SOLUTION KEY: FREEZING OF ISLAND MIGRATION AND COALESCENCE UNDER LINEAR MASS UPTAKE

PROBLEM

Islands on a substrate take up atoms at a constant amount per deposition cycle. They also migrate and merge, and their mobility varies with size as a power law. Find the island density N after n cycles. Show for which mobility exponents a the density tends to zero and for which it freezes at a nonzero value. Apply the result to a model of Pt clusters on graphene.

PREMISES AND CONVENTIONS

N is the number of islands per area, M the number of deposited atoms per area, and s = M/N the mean number of atoms per island. The cycle number n is a pure number and is treated as a continuous variable.

P1. Uptake is linear from the first cycle: M = m n, with constant m > 0 in atoms per area and cycle. No atoms are lost.

P2. From cycle n₀ > 0 on, no new islands nucleate. The density at n₀ is N₀ > 0.

P3. An island of s atoms has the diffusion coefficient D(s) = D₁ s^(−a), with a > −1. For a > 0 larger islands move more slowly.

P4. All islands are assigned the mean size s when the merging rate is evaluated. Their positions are uncorrelated.

P5. Islands merge through migration. Contact caused by the growth of two resting islands is left out of the model.

Rate law. An area A that holds NA ≫ 1 islands contains (NA)²/2 pairs to leading order. The relative diffusion coefficient of two equal islands is twice D(s). Let τ be the duration of a cycle and let a given pair merge at the rate 2τgD(s)/A per cycle, with a constant number g. The number of merging events per area and cycle is then

(1/A) · (N²A²/2) · 2τgD(s)/A = gD₁τ s^(−a) N².

Two islands become one in each event, so each event lowers the island count by one. With K = gD₁τ > 0,

dN/dn = −K s^(−a) N².   (1)

Since n and s are pure numbers, K has the dimension of an area.

STEP 1. ELIMINATE THE ISLAND SIZE

P1 gives s = m n/N. Therefore s^(−a) = m^(−a) n^(−a) N^a, and (1) becomes

dN/dn = −K m^(−a) n^(−a) N^(2+a).   (2)

The power of N is now 2 + a instead of 2; for a > 0 it is higher. At a given deposited mass, a lower density means larger islands, and for a > 0 these are less mobile.

It helps to measure everything relative to the start. Define

x = n/n₀,  y = N/N₀,  s₀ = m n₀/N₀,
λ₀ = K s₀^(−a) N₀,  κ = λ₀ n₀.

Here λ₀ is the number of merging events per island and cycle at the start. The size is s = s₀ x/y. Inserting it in (1) gives

(N₀/n₀) dy/dx = −K s₀^(−a) x^(−a) y^a N₀² y²,

and multiplication by n₀/N₀ leaves

dy/dx = −κ x^(−a) y^(2+a),  y(1) = 1.   (3)

The solution thus depends on two pure numbers, a and κ.

STEP 2. INTEGRATE

For y > 0, divide (3) by y^(2+a) and use the chain rule:

d[y^(−1−a)]/dx = −(1+a) y^(−2−a) dy/dx = (1+a) κ x^(−a).

The right side contains x alone. Integration from 1 to x gives

y^(−1−a) = 1 + (1+a) κ L(x),   (4)

where L(x) is the integral of z^(−a) from z = 1 to z = x:

L(x) = [x^(1−a) − 1]/(1−a)  for a ≠ 1,
L(x) = ln x  for a = 1.

The logarithm is also the limit of the first form. With q = 1 − a, the expression (x^q − 1)/q tends to ln x as q tends to 0.

Because z^(−a) is positive, L(x) ≥ 0 for x ≥ 1. Because 1 + a > 0, the right side of (4) is at least 1 and finite at every finite x. Hence 0 < y ≤ 1, and the division by y^(2+a) was permitted throughout.

To return to the original variables, divide (4) by N₀^(1+a). The prefactor of the second term follows from

κ N₀^(−1−a) = K (m n₀/N₀)^(−a) N₀ n₀ N₀^(−1−a) = K m^(−a) n₀^(1−a).

For a ≠ 1 this gives

N^(−1−a) = N₀^(−1−a) + (1+a) K m^(−a) [n^(1−a) − n₀^(1−a)]/(1−a),   (5)

and for a = 1

N^(−2) = N₀^(−2) + 2(K/m) ln(n/n₀).   (6)

STEP 3. READ OFF THE THREE REGIMES

Case −1 < a < 1. The exponent 1 − a is positive, so n^(1−a) grows without bound. N^(−1−a) is a constant plus a positive multiple of n^(1−a). Taking the power −1/(1+a) of the leading term gives

N ≈ [(1−a) m^a/((1+a)K)]^(1/(1+a)) · n^(−(1−a)/(1+a))  for n → ∞.   (7)

The density tends to zero as a power of the cycle number. The starting density has dropped out of the leading term.

Case a = 1. N^(−2) rises linearly in ln n. The density still tends to zero, as

N ≈ [(m/K)/(2 ln n)]^(1/2)  for n → ∞.   (8)

Case a > 1. Now n^(1−a) tends to zero. The right side of (5) tends to a finite value, and so the density has the nonzero limit N∞ given by

N∞^(−1−a) = N₀^(−1−a) + (1+a) K m^(−a) n₀^(1−a)/(a−1).   (9)

In relative form,

N∞/N₀ = [1 + (1+a)κ/(a−1)]^(−1/(1+a)).   (10)

This is the freezing of migration and coalescence. The boundary value a = 1 belongs to the unfrozen side.

STEP 4. CHECK THE FREEZING BY A BOUND

The nonzero limit can be proved without the integrated solution. The number of merging events per island and cycle is

λ = −(1/N) dN/dn = K s^(−a) N.   (11)

Merging cannot raise N, so N ≤ N₀. It follows that s = m n/N ≥ m n/N₀ = s₀x. For a > 0 this implies s^(−a) ≤ s₀^(−a) x^(−a), and hence

λ ≤ K s₀^(−a) x^(−a) N₀ = λ₀ x^(−a).

Integrate λ over n from n₀ to infinity, with dn = n₀dx. For a > 1,

ln(N₀/N∞) ≤ λ₀ n₀ ∫ x^(−a) dx = κ/(a−1),

with the integral taken from 1 to infinity. Therefore

N∞ ≥ N₀ exp[−κ/(a−1)] > 0.   (12)

For a > 1, linear uptake alone raises the mean island size fast enough that the merging rate per island, summed over all later cycles, stays finite in this model. Merging adds to the size and strengthens this effect.

STEP 5. COMPARE GROWTH BY UPTAKE WITH GROWTH BY MERGING

Differentiate s = m n/N and insert (1):

ds/dn = m/N − (m n/N²) dN/dn = m/N + K m n s^(−a).

The first term is uptake from the deposition process. The second is growth by merging. Their ratio is

p = K n s^(−a) N = nλ = κ x^(1−a) y^(1+a).   (13)

Since n/s = N/m, multiplying ds/dn by n/s turns the first term into 1 and the second into p. Thus

d ln s/d ln n = 1 + p,  d ln N/d ln n = −p.   (14)

With (4), the ratio becomes

p = κ x^(1−a)/[1 + (1+a) κ L(x)].   (15)

For −1 < a < 1, the leading part of L(x) is x^(1−a)/(1−a), and p tends to (1−a)/(1+a). Merging keeps a fixed share of the size increase, and s grows as n^(2/(1+a)). This agrees with (7), because 1 + (1−a)/(1+a) = 2/(1+a).

For a = 1, p = κ/(1 + 2κ ln x), which tends to zero as 1/(2 ln x). From (8), s grows as n (ln n)^(1/2).

For a > 1, p tends to zero as x^(1−a). The density is constant in the limit, and s approaches m n/N∞. The islands continue to grow by uptake while their merging rate tends to zero.

STEP 6. HOW THE FROZEN STATE IS APPROACHED AND WHAT SETS IT

Let y∞ = N∞/N₀. For a > 1, subtracting (4) from its limit gives

y^(−1−a) = y∞^(−1−a) − (1+a) κ x^(1−a)/(a−1).

Factor out y∞^(−1−a), take the power −1/(1+a), and expand to first order in x^(1−a). The two factors 1 + a cancel:

N/N∞ − 1 ≈ κ y∞^(1+a) x^(1−a)/(a−1)  for x → ∞.   (16)

The density approaches its frozen value from above. The closer a lies to 1, the slower the power law of the approach.

Equation (9) also shows what the final density retains from the start. The limit depends on N₀ and n₀, in contrast to the leading term (7) for a < 1. Both terms on the right of (9) are positive, and dropping the first one gives the ceiling

N∞ < [(a−1) m^a n₀^(a−1)/((1+a)K)]^(1/(1+a)).   (17)

No starting density, however large, can leave more frozen islands than this at given K, m and n₀. At given K, N₀ and n₀, a larger uptake m per cycle raises N∞, because it reduces the second term in (9).

Half the density. Setting y = 1/2 in (4) requires

L(x) = [2^(1+a) − 1]/[(1+a)κ].   (18)

For −1 < a ≤ 1, L(x) is unbounded, so this point is reached at a finite cycle number. For a < 1 it lies at

n½ = n₀ {1 + (1−a)[2^(1+a) − 1]/[(1+a)κ]}^(1/(1−a)).   (19)

For a > 1, L(x) stays below 1/(a−1). The density then falls to one half at a finite n if and only if κ > (a−1)[2^(1+a) − 1]/(1+a). At smaller κ, more than half of the islands survive for all n; at equality, one half is the limit itself.

STEP 7. FOOTPRINT AND THE RANGE OF THE LIMIT

To relate the density to film closure, let the islands be equal hemispheres of radius r, with volume Ω per atom. Then 2πr³/3 = sΩ, and

r = [(3/2)(sΩ/π)]^(1/3).

The summed footprint per substrate area is

φ = πr²N = π[(3/2)(Ω/π)]^(2/3) M^(2/3) N^(1/3),   (20)

where s = M/N was used. Separated islands require φ < 1, since disjoint footprints cannot exceed the available area. This condition is necessary, but it does not by itself exclude contact.

For a > 1, N ≥ N∞ and M = m n, so φ is at least a fixed positive multiple of n^(2/3). It must reach 1 at a finite cycle number. The limit n → ∞ in Step 3 is therefore a property of rate law (1). For hemispherical islands, P5 ends before that limit. The density stays above N∞, and the continued growth of the islands must bring them into contact.

STEP 8. NUMERICAL ILLUSTRATION: A MODEL OF Pt CLUSTERS ON GRAPHENE

The count starts at n₀ = 10 cycles and ends at n = 100 cycles. The following parameters are assumed:

Uptake per cycle: m = 10¹³ cm⁻²
Island density at n₀: N₀ = 10¹² cm⁻²
Merging events per island and cycle at n₀: λ₀ = 0.05
Mobility exponent for weak size dependence: a = 0.25
Volume per atom: Ω = 0.015 nm³

The results belong to this model and are not measured properties of Pt on graphene.

The initial size is s₀ = m n₀/N₀ = 100 atoms, and κ = λ₀n₀ = 0.500. The definition of λ₀ gives K = λ₀s₀^a/N₀ = 15.8 nm².

At the end, x = n/n₀ = 10. For the weak exponent,

L(x) = [x^(1−a) − 1]/(1−a) = 6.16,
y^(−1−a) = 1 + (1+a)κL(x) = 4.85,
y = N/N₀ = 0.283.

The final density is N = 2.83 × 10¹¹ cm⁻², and the mean island holds s = m n/N = 3540 atoms. Equation (19) places the half-density point at n½ = 36.7 cycles.

The ratio of merging to uptake in the size increase is p = 0.579 at the last cycle. Its limit is (1−a)/(1+a) = 0.600. Merging therefore continues to contribute, and this model has no frozen density.

For comparison, let a take the assumed values 1 and 2 while n₀, N₀, m and λ₀ stay the same. All three models then start with the same merging rate. Their coefficients K = λ₀s₀^a/N₀ differ. Equation (11) in relative form, λ = λ₀x^(−a)y^(1+a), gives the final merging rate per island and cycle.

Weak size dependence, a = 0.25:
K = 15.8 nm²; N/N₀ = 0.283; s = 3540; λ = 0.00579; φ = 0.0766.

Boundary case, a = 1:
K = 500 nm²; N/N₀ = 0.550; s = 1820; λ = 0.00151; φ = 0.0957.

Strong size dependence, a = 2:
K = 50000 nm²; N/N₀ = 0.752; s = 1330; λ = 2.13 × 10⁻⁴; φ = 0.106.

All three footprints are below one fifth, so the necessary condition φ < 1 is met at the last cycle.

For a = 2, equation (10) gives N∞/N₀ = 0.737, or N∞ = 7.37 × 10¹¹ cm⁻². The density at the last cycle exceeds this limit by 2.08 percent. The bound (12) gives N∞/N₀ ≥ 0.607, which the result satisfies.

Step 3 distinguishes three regimes, which are plotted here as N/N₀ against n for a = 0.25, 1 and 2, with n₀ = 10 cycles and κ = 0.500 held fixed. The curve for a = 2 levels off just above its frozen value N∞/N₀ = 0.737, while the other two continue to fall, the one for a = 0.25 most steeply.

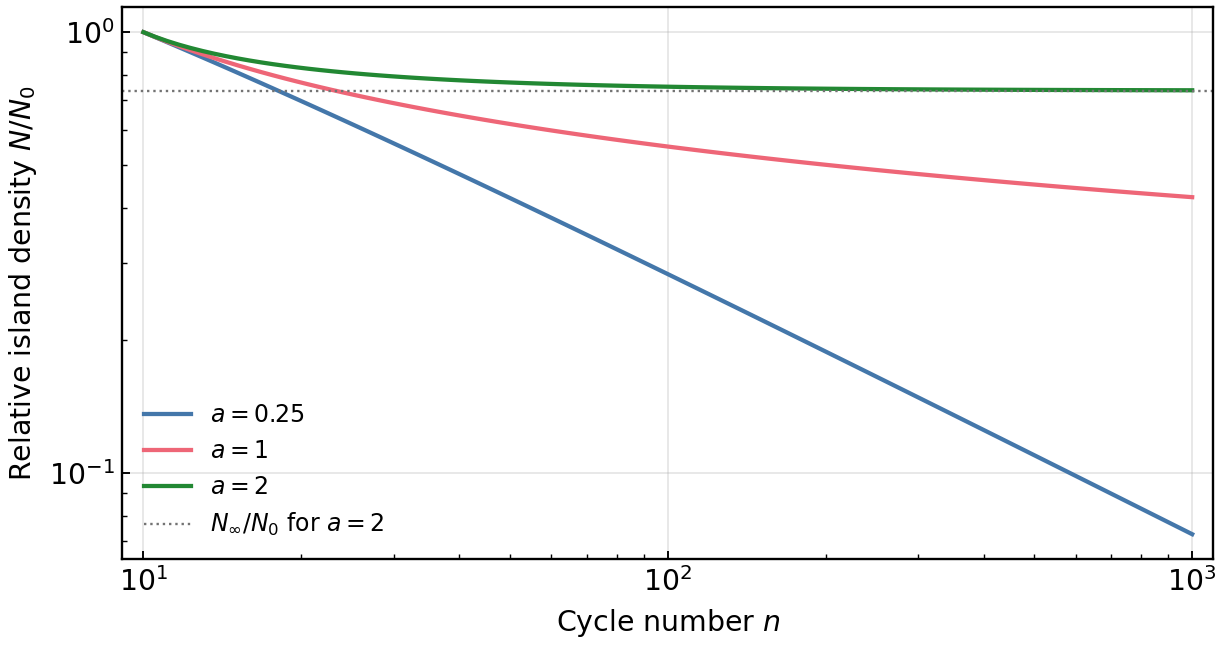

RESULT

Under P1 to P5, N^(−1−a) rises linearly in n^(1−a) for −1 < a < 1, and N^(−2) rises linearly in ln n for a = 1. In both cases N tends to zero within the rate law. For a > 1, N freezes at the nonzero density (9). The Pt-cluster model with a = 0.25 lies in the first regime: its density falls from 10¹² cm⁻² to 2.83 × 10¹¹ cm⁻² between cycles 10 and 100, without a frozen limit.